# Growth of positional wander in unguided lamellae

## Problem

A film of thickness $h$ contains lamellae that stand perpendicular to the substrate and form parallel lines of period $d$. The coordinate $x$ runs along the lines and $z$ runs across them, both in the plane of the film. The field $u(x,z)$ is the displacement along $z$ of the line whose straight position is $z$, taken to be the same at all heights in the film. The model energy is that of a two-dimensional smectic,

$$E=\frac12\int dx\,dz\,\Big[B_h\,(\partial_z u)^2+K_h\,(\partial_x^2u)^2\Big].\tag{1}$$

Here $B_h=hB$ and $K_h=hK$ are the compression modulus $B$ and the bending modulus $K$ integrated over the thickness. $B_h$ is an energy per area and $K_h$ is an energy, so $\lambda=\sqrt{K_h/B_h}$ is a length.

The premises are as follows.

- The quadratic energy holds at every amplitude, and the lines contain no dislocations.
- The film is in classical equilibrium at temperature $T$. By equipartition, an energy $\tfrac12\mathbf a^{\mathsf T}M\mathbf a$ with positive definite $M$ gives the covariance matrix $k_BT\,M^{-1}$.
- The displacement is periodic along $x$ with period $L$, called the line length. Its harmonics have wave numbers $q_n=2\pi n/L$, and $q$ stands for $q_1$.
- In parts 1 to 4 the film is unbounded along $z$.
- The wander of an unguided line is its displacement from its own mean position, so the harmonic $n=0$ is left out. That harmonic is independent of the others and adds to their variance. The wander variance is therefore a lower bound on the mean-square error of placement against a fixed reference.

**Questions**

1. Keep one wavelength along the lines and one profile across them. Find the wander variance of the line at $z=0$.
2. Show that the omitted profiles leave this variance unchanged.
3. Compare with the general continuum result for a lower cutoff $|q_x|=2\pi/L$, and with the sum over all harmonics.
4. Decide whether the spacing of neighbouring lines is lost together with their placement.
5. Replace the continuum by a ring of $N$ lines and find when the linear law in $L$ survives.
6. Hold every second line fixed and find the variance of a free line.
7. Evaluate the results for a thin model film.

## 1. The model with two amplitudes

Keep the longest wavelength and let it decay on both sides of the observed line:

$$u(x,z)=(a\cos qx+b\sin qx)\,e^{-|z|/\xi}.\tag{2}$$

The amplitudes $a$ and $b$ are the two thermal variables. The width $\xi$ is a parameter of the basis function and is fixed below.

The energy needs the two integrals

$$\int_0^L(a\cos qx+b\sin qx)^2\,dx=\frac L2\,(a^2+b^2),\qquad \int_{-\infty}^{\infty}e^{-2|z|/\xi}\,dz=\xi .$$

The derivative across the lines multiplies $u^2$ by $1/\xi^2$, and the second derivative along them multiplies it by $q^4$. Inserting (2) in (1) gives

$$E=\tfrac12\,k(\xi)\,(a^2+b^2),\qquad k(\xi)=\frac L2\left(\frac{B_h}{\xi}+K_h\,q^4\,\xi\right).\tag{3}$$

The first term falls with $\xi$, because a wide profile spreads the compression over many spacings. The second rises with $\xi$, because a wide profile bends many lines. The condition $dk/d\xi=0$ reads $B_h/\xi^2=K_hq^4$, and the minimum lies at

$$\xi_1=\frac{1}{\lambda q^2}=\frac{L^2}{4\pi^2\lambda},\qquad k_1=k(\xi_1)=L\sqrt{B_hK_h}\;q^2=\frac{4\pi^2\sqrt{B_hK_h}}{L}.\tag{4}$$

At this width compression and bending store equal energies, and the stiffness contains the geometric mean of the two moduli.

Equipartition gives $\langle a^2\rangle=\langle b^2\rangle=k_BT/k_1$ and $\langle ab\rangle=0$. The line at $z=0$ has the displacement $a\cos qx+b\sin qx$. Since $\cos^2qx+\sin^2qx=1$, its variance is the same at every $x$:

$$\boxed{\;\sigma_1^2=\frac{k_BT}{k_1}=\frac{k_BT\,L}{4\pi^2\sqrt{B_hK_h}}\;}\tag{5}$$

The power of $L$ can be read from (3) and (4). The compression stiffness is proportional to the length $L$ divided by the width $\xi_1$. The width grows as $L^2$, so the stiffness falls as $1/L$ and the variance grows as $L$.

## 2. The omitted profiles do not change the answer

Let the cosine part of the first harmonic have an arbitrary profile, $u=A(z)\cos qx$. With $K_hq^4=B_h/\xi_1^2$, the energy (1) becomes

$$E[A]=\frac{LB_h}{4}\int_{-\infty}^{\infty}\left(A'^2+\frac{A^2}{\xi_1^2}\right)dz .$$

Split the profile as

$$A(z)=a\,f(z)+w(z),\qquad f(z)=e^{-|z|/\xi_1},\qquad a=A(0).$$

Because $f(0)=1$, the remainder obeys $w(0)=0$. The term in the energy that couples $a$ to $w$ is $aLB_h/2$ times the integral below. Integrate by parts on each half-line, with $f'w\to0$ at infinity:

$$\int\left(f'w'+\frac{fw}{\xi_1^2}\right)dz=\int_{z\ne0}w\left(\frac{f}{\xi_1^2}-f''\right)dz+w(0)\,\big[f'(0^-)-f'(0^+)\big].$$

The integral on the right vanishes because $f''=f/\xi_1^2$ on both half-lines. The last term equals $2w(0)/\xi_1$, which is zero. Hence

$$E[A]=\tfrac12k_1a^2+E[w].\tag{6}$$

The Boltzmann weight factorises into a function of $a$ and a functional of $w$. Integrating over $w$ gives a constant, so $a$ has the Gaussian distribution used in part 1. The same argument holds for the sine part. Sines, cosines and different harmonics are orthogonal over one period and do not couple in (1). Equation (5) is therefore the exact contribution of the first harmonic to the wander of the line at $z=0$. The energy is invariant under translation along $z$, so (5) holds for every line.

The choice of width in part 1 is needed for this decoupling. For any other width, (3) can be written as

$$k(\xi)=\frac{k_1}{2}\left(\frac{\xi_1}{\xi}+\frac{\xi}{\xi_1}\right)>k_1 ,$$

and the model underestimates the variance. A width twice or half the optimal one gives $4/5$ of (5).

Nothing in the argument depends on the value of the wave number. Replacing $q$ by $q_n=nq$ gives the variance and the width of harmonic $n\ge1$:

$$\sigma_n^2=\frac{k_BT}{L\sqrt{B_hK_h}\;q_n^2}=\frac{\sigma_1^2}{n^2},\qquad \xi_n=\frac{1}{\lambda q_n^2}=\frac{\xi_1}{n^2}.\tag{7}$$

## 3. Comparison with the general statement

**Continuum with a cutoff.** In a film of area $S$, expand $u=\sum_{\mathbf q}u_{\mathbf q}e^{i(q_xx+q_zz)}$ with $u_{-\mathbf q}=u_{\mathbf q}^*$. The energy and the equilibrium amplitudes are

$$E=\frac S2\sum_{\mathbf q}\big(B_hq_z^2+K_hq_x^4\big)|u_{\mathbf q}|^2,\qquad \langle|u_{\mathbf q}|^2\rangle=\frac{k_BT}{S\,(B_hq_z^2+K_hq_x^4)}.$$

Replace the sum over modes by $S\int d^2q/(2\pi)^2$. Let $q_z$ run over the whole real axis, and let $q_x$ take both signs with $|q_x|\ge2\pi/L$. The integral across the lines is

$$\int_{-\infty}^{\infty}\frac{dq_z}{2\pi}\,\frac{1}{B_hq_z^2+K_hq_x^4}=\frac{1}{2\sqrt{B_hK_h}\;q_x^2}.$$

The two signs of $q_x$ supply a factor 2, and the remaining integral gives

$$\sigma_{\rm cut}^2=2\int_{2\pi/L}^{\infty}\frac{dq_x}{2\pi}\,\frac{k_BT}{2\sqrt{B_hK_h}\;q_x^2}=\frac{k_BT\,L}{4\pi^2\sqrt{B_hK_h}}.\tag{8}$$

This is the general statement, and it equals the two-amplitude result (5), prefactor included.

**All harmonics of the periodic line.** The harmonics are independent, so their variances (7) add:

$$\sigma_{\rm per}^2=\sigma_1^2\sum_{n=1}^{\infty}\frac1{n^2}=\frac{\pi^2}{6}\,\sigma_1^2=\frac{k_BT\,L}{24\sqrt{B_hK_h}}.\tag{9}$$

**Why (5) and (8) coincide.** With $q_x=2\pi n/L$ and $n$ continuous, equation (8) is $\sigma_1^2\int_1^\infty dn/n^2$. This integral equals 1, which is also the first term of the series in (9). The cutoff integral and the first harmonic thus give the same number, and the full series is larger by the factor $\pi^2/6$. The first harmonic carries 60.8 percent of the variance of the periodic line.

All three calculations give a variance proportional to $k_BT\,L/\sqrt{B_hK_h}$. The coefficient $1/4\pi^2$ belongs to the sharp cutoff at $2\pi/L$, and the coefficient $1/24$ belongs to the periodic line with all its harmonics. In each case the root-mean-square wander grows as $\sqrt L$ without bound, so long unguided lines lose their absolute placement.

## 4. Placement along a line and spacing between lines

**Two points on one line.** Harmonic $n$ contributes $\sigma_n^2\cos q_nx$ to the correlation of two points a distance $x$ apart. Use the Fourier series

$$\sum_{n=1}^{\infty}\frac{1-\cos n\varphi}{n^2}=\frac{\pi\varphi}{2}-\frac{\varphi^2}{4},\qquad 0\le\varphi\le2\pi ,$$

with $\varphi=2\pi x/L$. For $0\le x\le L$ this gives

$$\big\langle[u(x,0)-u(0,0)]^2\big\rangle=2\sum_{n=1}^{\infty}\sigma_n^2\,(1-\cos q_nx)=\frac{k_BT}{2\sqrt{B_hK_h}}\;x\left(1-\frac xL\right).\tag{10}$$

For $L\to\infty$ at fixed $x$, the right side tends to $k_BT\,x/(2\sqrt{B_hK_h})$. This limit contains neither a cutoff nor the mean position of the line. If the position of a line is known at one point, the mean-square offset from it grows in proportion to the distance along the line.

**Two neighbouring lines.** By (6), the remainder $w$ is independent of $a$ and has zero mean. The amplitude of harmonic $n$ therefore has the correlation $\langle A(z)A(0)\rangle=\sigma_n^2e^{-|z|/\xi_n}$. Let $\Delta^2$ be the variance of the local spacing $d+u(x,d)-u(x,0)$ about its mean along the line. Then

$$\Delta^2=2\sum_{n=1}^{\infty}\sigma_n^2\big(1-e^{-d/\xi_n}\big)=\frac{2k_BT}{L\sqrt{B_hK_h}}\sum_{n=1}^{\infty}\frac{1-e^{-\lambda d\,q_n^2}}{q_n^2}.\tag{11}$$

The summand decreases with $q_n$, and the wave numbers are spaced by $2\pi/L$. The sum is therefore less than $L/2\pi$ times the integral of the summand from zero to infinity. An integration by parts gives

$$\int_0^\infty\frac{1-e^{-\lambda d\,p^2}}{p^2}\,dp=2\lambda d\int_0^\infty e^{-\lambda d\,p^2}dp=\sqrt{\pi\lambda d},$$

so that

$$\Delta^2<\Delta_{\max}^2=\frac{k_BT}{\sqrt{B_hK_h}}\sqrt{\frac{\lambda d}{\pi}}.\tag{12}$$

The bound is independent of $L$. By (7), $\xi_n/d=L^2/(4\pi^2\lambda d\,n^2)$, so for $L\gg2\pi\sqrt{\lambda d}$ the long waves that dominate (9) have $\xi_n\gg d$ and carry neighbouring lines along together. The spacing fluctuation stays bounded while the wander grows, so a small spacing fluctuation does not imply a small placement error.

## 5. A ring of $N$ lines

Give each line its own displacement $u_j(x)$, with $j=0,\dots,N-1$, $N\ge3$ and $u_N=u_0$. Replacing $\partial_zu$ by $(u_{j+1}-u_j)/d$ and $\int dz$ by $d\sum_j$ in (1) defines the discrete model

$$E=\sum_j\int_0^Ldx\left[\frac{B_h}{2d}\,(u_{j+1}-u_j)^2+\frac{K_hd}{2}\,(u_j'')^2\right].\tag{13}$$

Keep the first harmonic, $u_j=a_j\cos qx+b_j\sin qx$. The cosine amplitudes have the energy $\tfrac12\mathbf a^{\mathsf T}M\mathbf a$ with

$$M=\frac{LB_h}{2d}\,C,\qquad \varepsilon=\lambda d\,q^2=\frac{d}{\xi_1}.$$

The matrix $C$ has $2+\varepsilon^2$ on the diagonal and $-1$ between neighbours on the ring. The sine amplitudes have the same matrix. Write $g_j=(C^{-1})_{j0}$. Since (5) can be written as $\sigma_1^2=k_BT\,d/(LB_h\varepsilon)$, the first-harmonic variance of a line is

$$\sigma_{\rm ring}^2=\frac{2d\,k_BT}{LB_h}\,g_0=2\varepsilon\,g_0\,\sigma_1^2 .$$

**Three lines.** Here

$$C=\begin{pmatrix}2+\varepsilon^2&-1&-1\\-1&2+\varepsilon^2&-1\\-1&-1&2+\varepsilon^2\end{pmatrix}.$$

The vector $(1,1,1)$ bends all three lines together without compression and has the eigenvalue $\varepsilon^2$. The two vectors orthogonal to it have the eigenvalue $3+\varepsilon^2$. The lines are equivalent, so $g_0$ is one third of the trace of $C^{-1}$:

$$g_0=\frac13\left(\frac1{\varepsilon^2}+\frac{2}{3+\varepsilon^2}\right)=\frac{1+\varepsilon^2}{\varepsilon^2(3+\varepsilon^2)}.\tag{14}$$

**Any number of lines.** Define $\theta>0$ by $2\cosh\theta=2+\varepsilon^2$. Equivalently $\varepsilon=2\sinh(\theta/2)$, and $\sinh\theta=\varepsilon\sqrt{1+\varepsilon^2/4}$. Away from $j=0$, the equations $2\cosh\theta\;g_j-g_{j+1}-g_{j-1}=0$ have the solution

$$g_j=c\,\cosh\!\big[(j-N/2)\,\theta\big],\qquad 0\le j\le N,$$

which has the symmetry $g_j=g_{N-j}$ of the ring. The equation at $j=0$ is $2\cosh\theta\;g_0-2g_1=1$. It fixes the constant through $2c\sinh\theta\,\sinh(N\theta/2)=1$. Hence $g_0=\coth(N\theta/2)/(2\sinh\theta)$, which reduces to (14) for $N=3$, and

$$\boxed{\;\sigma_{\rm ring}^2=\sigma_1^2\;\frac{\coth(N\theta/2)}{\sqrt{1+\varepsilon^2/4}}\;}\tag{15}$$

The square root accounts for the discreteness of the lines, and the hyperbolic cotangent for the finite width $Nd$. For $\varepsilon\ll1$ one has $\theta\simeq\varepsilon$ and $N\theta\simeq Nd/\xi_1$. Both factors tend to 1, and the linear law (5) is recovered, when

$$d\ll\xi_1\ll Nd .$$

If instead $L\to\infty$ at fixed $N$, then $\coth(N\theta/2)\simeq2/(N\varepsilon)$ and

$$\sigma_{\rm ring}^2\simeq\frac{2\sigma_1^2}{N\varepsilon}=\frac{k_BT\,L^3}{8\pi^4\,NK_hd}.\tag{16}$$

The compression modulus has dropped out, because the whole ring bends as one line of rigidity $NK_hd$. A fixed number of lines thus ends in a cubic law. The two-amplitude model gives the linear law because its profile covers a number of lines, $\xi_1/d$, that grows as $L^2$. For every $N$ the wander of the unguided ring is unbounded in $L$.

## 6. One free line between two guides

In (13), hold every second line straight at $u=0$. The free lines then decouple from one another. Each is bound to two fixed neighbours and has the energy

$$E=\frac12\int_0^Ldx\,\big[\kappa\,u^2+K_hd\,(u'')^2\big],\qquad \kappa=\frac{2B_h}{d}.$$

The harmonic $n=0$ now has the finite stiffness $\kappa L$ and is included, so the result is the full placement variance relative to the guides. Each cosine or sine amplitude with $n\ge1$ has the stiffness $\tfrac L2(\kappa+K_hd\,q_n^4)$. Counting every such harmonic once at $n$ and once at $-n$ gives

$$\sigma_g^2=\frac{k_BT}{\kappa L}\sum_{n=-\infty}^{\infty}\frac{1}{1+(\ell q_n)^4},\qquad \ell=\left(\frac{K_hd}{\kappa}\right)^{1/4}=\left(\frac{\lambda^2d^2}{2}\right)^{1/4}.\tag{17}$$

For $L\to\infty$ the sum becomes an integral. With $\int_{-\infty}^{\infty}ds/(1+s^4)=\pi/\sqrt2$,

$$\sigma_\infty^2=\frac{k_BT}{2\sqrt2\,\kappa\ell}.\tag{18}$$

The summand of (17) decreases with $|n|$, so the terms with $n\ne0$ add up to less than the integral. At every length, therefore,

$$\sigma_g^2<\sigma_\infty^2+\frac{k_BT}{\kappa L}.\tag{19}$$

The guides remove the growth with $L$ because the restoring force per unit length tends to $\kappa u$ at long wavelength instead of vanishing. Dividing (5) by (18), with $\sqrt{B_hK_h}=B_h\lambda$ and $\lambda d=\sqrt2\,\ell^2$, gives

$$\frac{\sigma_1^2}{\sigma_\infty^2}=\frac{L}{\pi^2\ell}.\tag{20}$$

At fixed $B$ and $K$, both variances are proportional to $T/h$. Halving the thickness doubles each of them and leaves the ratio (20) unchanged.

## 7. Numbers for a thin model film

Take a thickness $h$ = 15 nm and a temperature $T$ = 500 K. The assumed parameters of the model are the period $d$ = 30 nm, the compression modulus $B$ = 2 × 10⁵ Pa and the bending modulus $K$ = 5 × 10⁻¹² N. All values below are results of this model.

The thickness-integrated moduli are $B_h$ = 0.00300 N/m and $K_h$ = 7.50 × 10⁻²⁰ J. They give $\lambda$ = 5 nm and $\sqrt{B_hK_h}$ = 1.50 × 10⁻¹¹ N. With $k_BT$ = 6.90 × 10⁻²¹ J, the length that sets the scale of the wander is $k_BT/\sqrt{B_hK_h}$ = 0.460 nm.

**Two-amplitude model.** For $L$ = 1000 nm, equation (4) gives the width $\xi_1$ = 5070 nm, or 169 periods, and the stiffness $k_1$ = 5.92 × 10⁻⁴ N/m. By (5) the variance is 11.7 nm², which is also the value of the cutoff integral (8). The sum (9) over all harmonics is 19.2 nm².

**Dependence on length.** The table lists root-mean-square values from (5), (9), (11) and (19).

| $L$ (nm) | $\sigma_1=\sigma_{\rm cut}$ (nm) | $\sigma_{\rm per}$ (nm) | spacing $\Delta$ (nm) | upper bound on guided $\sigma_g$ (nm) |
|---|---|---|---|---|
| 200 | 1.53 | 1.96 | 1.68 | 1.17 |
| 1000 | 3.41 | 4.38 | 1.76 | 1.10 |
| 5000 | 7.63 | 9.79 | 1.78 | 1.09 |

The two wander columns grow as $\sqrt L$. The spacing fluctuation stays below the bound (12), $\Delta_{\max}$ = 1.78 nm. The guided line has $\ell$ = 10.3 nm and tends to $\sigma_\infty$ = 1.09 nm. At $L$ = 1000 nm the variance ratio (20) is 9.84.

**Dependence on width.** At $L$ = 1000 nm the parameter $\varepsilon$ is 0.00592, and the square root in (15) exceeds 1 by 4.4 × 10⁻⁶. Equation (15) gives the following values.

| $N$ | $Nd/\xi_1$ | $\sigma_{\rm ring}^2/\sigma_1^2$ |
|---|---|---|
| 3 | 0.0178 | 112.6 |
| 30 | 0.178 | 11.29 |
| 300 | 1.78 | 1.407 |
| 3000 | 17.8 | 1.000 |

The narrowest ring follows the cubic law (16), and the widest reproduces the linear law (5).

**Length allowed by a placement tolerance.** Let the root-mean-square wander be limited to $\delta$ = 2 nm. Solving (8) and (9) for the length gives

$$L_{\rm cut}=\frac{4\pi^2\sqrt{B_hK_h}\;\delta^2}{k_BT},\qquad L_{\rm per}=\frac{24\sqrt{B_hK_h}\;\delta^2}{k_BT}.$$

The values are $L_{\rm cut}$ = 343 nm and $L_{\rm per}$ = 209 nm. In each convention an unguided line longer than this exceeds the tolerance. The bound (19) is already below $\delta^2$ at $L$ = 200 nm and decreases with $L$, so the guided line meets the tolerance at that length and at every greater one.

The root-mean-square fluctuation of placement and of spacing, from (5), (9), (11) and (19), is plotted against $L$ for the model film with $h$ = 15 nm and $T$ = 500 K. On the logarithmic axes the unguided wanders $\sigma_{\rm per}$ and $\sigma_1$ are parallel lines of slope $1/2$, which cross the tolerance $\delta$ at 209 nm and 343 nm. The spacing fluctuation of the same unguided lines levels off at 1.78 nm, and the bound for the guided line falls towards 1.09 nm.

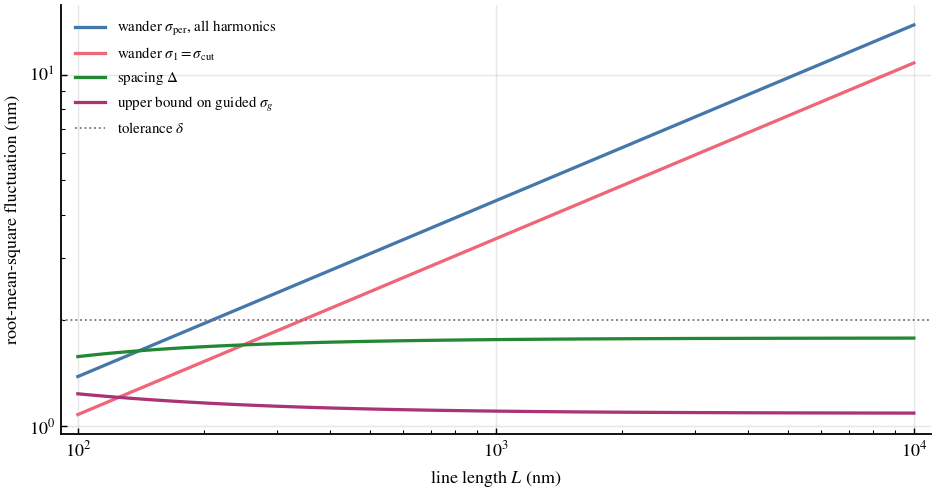

